QUESTION: How strongly is a water surface correlated along the interface, and what does diffuse X-ray scattering see of it?

I am modelling a flat water surface at T = 298 K in the field V(z) = mgz, with z pointing up, g = 9.81 m/s² and molecular mass m = 18 amu. These model parameters are assumed:

• surface tension γ = 0.07 N/m
• liquid mass density ρ_m = 1000 kg/m³, vapour density zero
• mean number density ρ(z) = (ρ_l/2) erfc[z/(√2 σ)], with ρ_l = ρ_m/m and σ = 0.5 nm

X-rays of wavelength λ = 0.1 nm arrive at grazing angle a = 0.002 rad. The detector sits at the same exit angle a, turned sideways by an azimuth φ. I compare φ₁ = 0.0005 rad with φ₂ = 0.002 rad. Intensities are the surface part, per illuminated area and corrected for polarization.

Let G(R; z₁, z₂) be the density-density correlation function, self term included, and G(q; z₁, z₂) its Fourier transform ∫d²R e^(−iq·R) G along the surface.

(a) How large is ∫dz₂ G(q=0; 0, z₂), compared with a fluid of uncorrelated molecules at the same local density?
(b) What is the intensity ratio I(φ₁)/I(φ₂)?
(c) How large is G(R; 0, 0)/ρ_l² at R = 0.1 mm, 1 mm and 10 mm?
(d) At which φ has the intensity dropped to half of its q → 0 limit?

ANSWER

The plan is to get the q = 0 correlations from a shift of the whole fluid, then the small-q correlations from ripples of the surface.

1. The sum rule

At fixed temperature and chemical potential, a small change δV of the external potential changes the mean density by

δρ(r₁) = −(1/kT) ∫d³r₂ G(r₁, r₂) δV(r₂).

Move the field up by a small distance s, so that V becomes mg(z − s) and δV = −mgs. With the container walls far away, the profile moves along with the field: δρ = ρ(z₁ − s) − ρ(z₁) = −s ρ′(z₁). Inserting both gives

−s ρ′(z₁) = (mgs/kT) ∫dz₂ G(q=0; z₁, z₂),

and therefore

∫dz₂ G(q=0; z₁, z₂) = −kT ρ′(z₁)/(mg).

Sign check: an ideal gas has ρ ∝ exp(−mgz/kT), so the right side equals ρ(z₁). That is what the self term alone gives on the left.

2. Part (a)

The number density is ρ_l = ρ_m/m = 3.35 × 10²⁸ m⁻³. Differentiating the profile at its midplane gives

ρ′(0) = −ρ_l/(√(2π) σ) = −2.67 × 10³⁷ m⁻⁴.

The length in the sum rule is kT/(mg) = 14.0 km. Hence

∫dz₂ G(q=0; 0, z₂) = 3.75 × 10⁴¹ m⁻³.

Uncorrelated molecules would give ρ(0) = ρ_l/2 = 1.67 × 10²⁸ m⁻³. The interface exceeds this by a factor of 2.24 × 10¹³.

3. The soft mode

Now let the surface height ζ(R) vary slowly along the surface. I assume that the local profile moves rigidly, that the bulk densities are constant, and that first order in ζ suffices for the density:

δρ(R, z) = −ζ(R) ρ′(z).

Lifting the profile by ζ costs the gravitational energy per area

mg ∫dz z [ρ(z − ζ) − ρ(z)] = ½ ρ_m g ζ².

For small slopes the extra surface area costs ½γ|∇ζ|² per area. A ripple ζ = A₁ cos(q·R) + A₂ sin(q·R) on a surface of area A then has the energy

E = (A/4)(γq² + ρ_m g)(A₁² + A₂²).

Equipartition assigns kT/2 to each quadratic term, so ⟨A₁²⟩ = ⟨A₂²⟩ = 2kT/[A(γq² + ρ_m g)]. The Fourier amplitude is ζ_q = A(A₁ − iA₂)/2, which gives the height spectrum

S(q) = ⟨|ζ_q|²⟩/A = kT/(γq² + ρ_m g).

Multiplying by the two profile factors,

G(q; z₁, z₂) = kT ρ′(z₁) ρ′(z₂)/(γq² + ρ_m g).

This agrees with step 1: at q = 0, integrate over z₂ with ∫ρ′dz₂ = −ρ_l and use ρ_m = mρ_l. The result is −kTρ′(z₁)/(mg) again.

4. Part (b)

Both in-plane wavevectors have length k cos a, with k = 2π/λ, and enclose the angle φ. Their difference is

q = 2k cos a sin(φ/2),

so q₁ = 0.0314 nm⁻¹ and q₂ = 0.126 nm⁻¹. Both satisfy qσ < 1/10, so the ripples are long compared with the profile width.

Take the electron density fluctuation proportional to δρ, and treat scattering from it to first order. The vertical X-ray fields enter through a weight w(z) set by λ, by the two grazing angles and by the mean profile. The intensity is

I ∝ ∫∫dz₁dz₂ w(z₁) w*(z₂) G(q; z₁, z₂) = S(q) |∫dz w(z) ρ′(z)|².

The last factor does not depend on φ and cancels in the ratio. The spectrum gives

S(q₁) = 59.6 nm⁴
S(q₂) = 3.72 nm⁴
I(φ₁)/I(φ₂) = S(q₁)/S(q₂) = 16.0.

Leaving out the gravity term changes this ratio by less than one part in a million. At these angles the scan therefore follows 1/q².

5. Part (c)

Define the capillary length

l_c = √(γ/(ρ_m g)) = 2.67 mm.

Then S(q) = (kT/γ)/(q² + 1/l_c²). The two-dimensional Fourier transform of K₀(R/l_c) is 2π/(q² + 1/l_c²), where K₀ is the modified Bessel function. Transforming back, for R much larger than σ,

⟨ζ(0)ζ(R)⟩ = [kT/(2πγ)] K₀(R/l_c)
G(R; z₁, z₂) = ρ′(z₁) ρ′(z₂) [kT/(2πγ)] K₀(R/l_c).

The prefactor is kT/(2πγ) = 0.00935 nm². At the midplane ρ′(0)²/ρ_l² = 1/(2πσ²), so the normalized correlation is ⟨ζ(0)ζ(R)⟩/(2πσ²):

R = 0.1 mm: ⟨ζζ⟩ = 0.0318 nm², G/ρ_l² = 0.0203
R = 1 mm: ⟨ζζ⟩ = 0.0110 nm², G/ρ_l² = 0.00698
R = 10 mm: ⟨ζζ⟩ = 1.39 × 10⁻⁴ nm², G/ρ_l² = 8.86 × 10⁻⁵

For R ≫ l_c, K₀(R/l_c) approaches √(πl_c/(2R)) exp(−R/l_c). The decay length along the surface is thus l_c, more than a million times the profile width σ.

6. Part (d)

S(q) falls to half of S(0) = kT/(ρ_m g) when γq² = ρ_m g, that is at q = 1/l_c = 3.74 × 10⁻⁷ nm⁻¹. Solving the relation of step 4 for the angle,

φ = 2 arcsin[1/(2k l_c cos a)] = 5.96 × 10⁻⁹ rad.

This is smaller than φ₁ by a factor of 8.39 × 10⁴. The plateau that carries the sum rule lies at far smaller angles than the two detector settings, which record the 1/q² flank of the same soft mode.

The intensity is flat at the smallest angles, bends over around the half-intensity angle and joins the gravity-free 1/q² line long before φ₁ and φ₂. Plotted is S(q)/S(0) against the azimuth φ, with λ = 0.1 nm, a = 0.002 rad, γ = 0.07 N/m and ρ_m = 1000 kg/m³ held fixed.

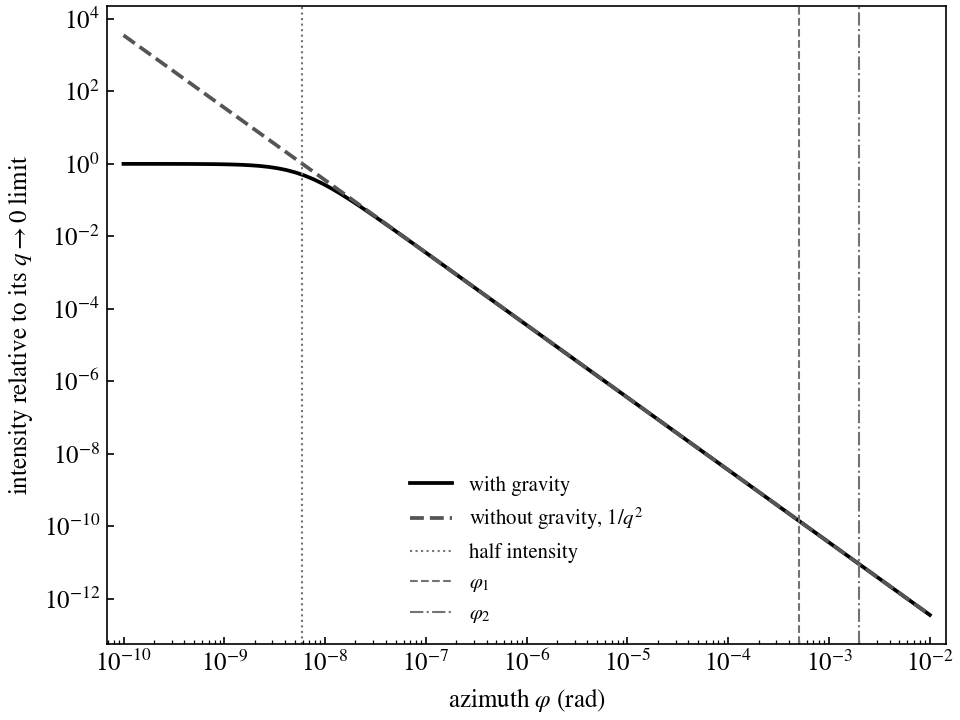

Results for the model surface

(a) 3.75 × 10⁴¹ m⁻³, or 2.24 × 10¹³ times the uncorrelated value
(b) I(φ₁)/I(φ₂) = 16.0
(c) G/ρ_l² = 0.0203, 0.00698 and 8.86 × 10⁻⁵
(d) φ = 5.96 × 10⁻⁹ rad